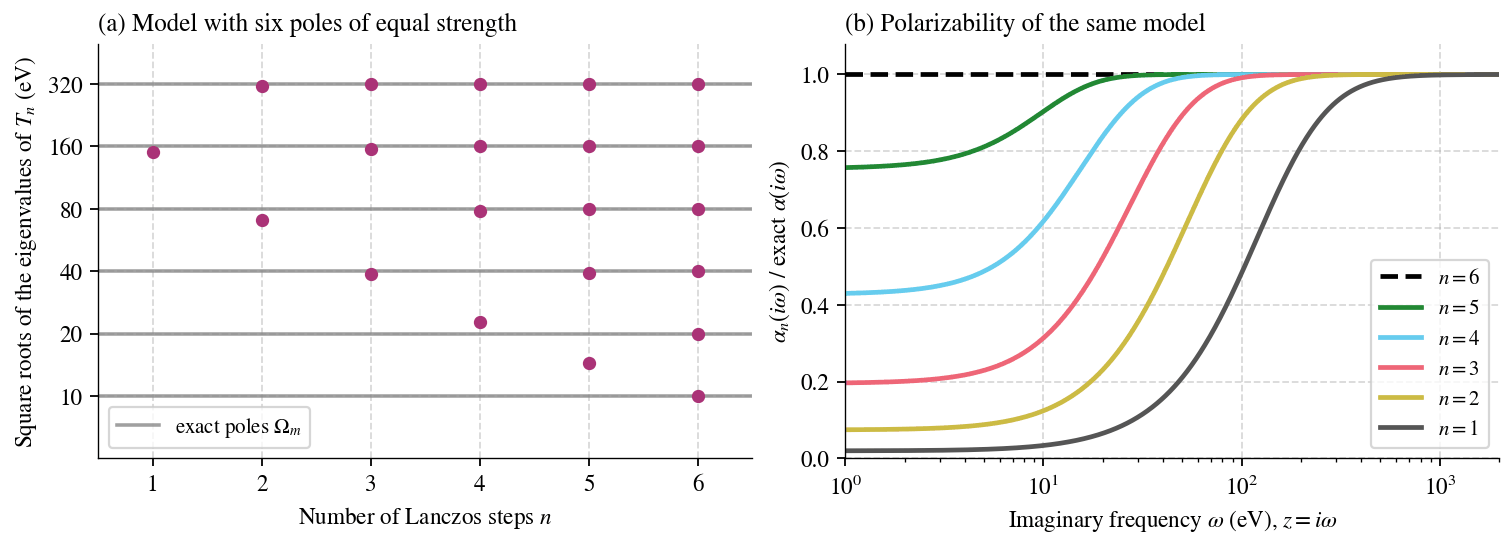

**Exercise**

A model polarizability has six poles of equal strength $f$:

$$\alpha(i\omega)=\sum_{m=1}^{6}\frac{f}{\Omega_m^2+\omega^2}.$$

A Lanczos chain repeatedly applies an operator $G$ with eigenvalues $\Omega_m^2$, starting from a vector that contains all six modes equally. After $n$ steps, $G$ is reduced to an $n\times n$ matrix $T_n$. The approximation $\alpha_n$ has the same form as $\alpha$, with poles at the markers in (a) and total strength $6f$.

1. Find the shortest chain that gives $\alpha(i\omega)$ within 10% at $\omega=30$ eV.
2. For this chain, use (a) to estimate $\alpha_n(0)/\alpha(0)$. Test your estimate in (b).
3. Why does the chain's accuracy differ between the two frequencies?

**Solution**

1. Go up the vertical at 30 eV in (b). The salmon curve is still far below 0.9, while the light blue one is above it. Four steps suffice.

2. In column $n=4$ of (a), the upper three markers lie on or close to exact poles. Give each of them strength $f$. The lowest marker, near 23 eV, must then carry the remaining $3f$, standing in for the poles at 10, 20 and 40 eV. These dominate at $\omega=0$, so

$$\frac{\alpha_4(0)}{\alpha(0)}\approx\frac{3/23^2}{1/10^2+1/20^2+1/40^2}=\frac{0.00567}{0.01313}\approx0.43.$$

 Compare this with the left end of the light blue curve, where $\omega^2=1$ eV² is negligible beside every $\Omega_m^2$.

3. At $\omega=0$ the denominators of the three merged poles are 100, 400 and 1600 eV², a spread of 16. At 30 eV each gains 900 eV², and the spread shrinks to $2500/1000=2.5$. One pole can then replace three with little error.

 The chain merges the low poles because they are close neighbours on the scale of $G$: they span 1500 eV², only 1.5% of the full range of $\Omega_m^2$. A short chain contains only low powers of $G$, which separate distant eigenvalues more readily than close ones. Here, more steps resolve the crowded low end, so $n$ decides how far down in frequency the result can be trusted. For 10% accuracy at $\omega=0$, this model needs the full chain: even the green curve starts too low.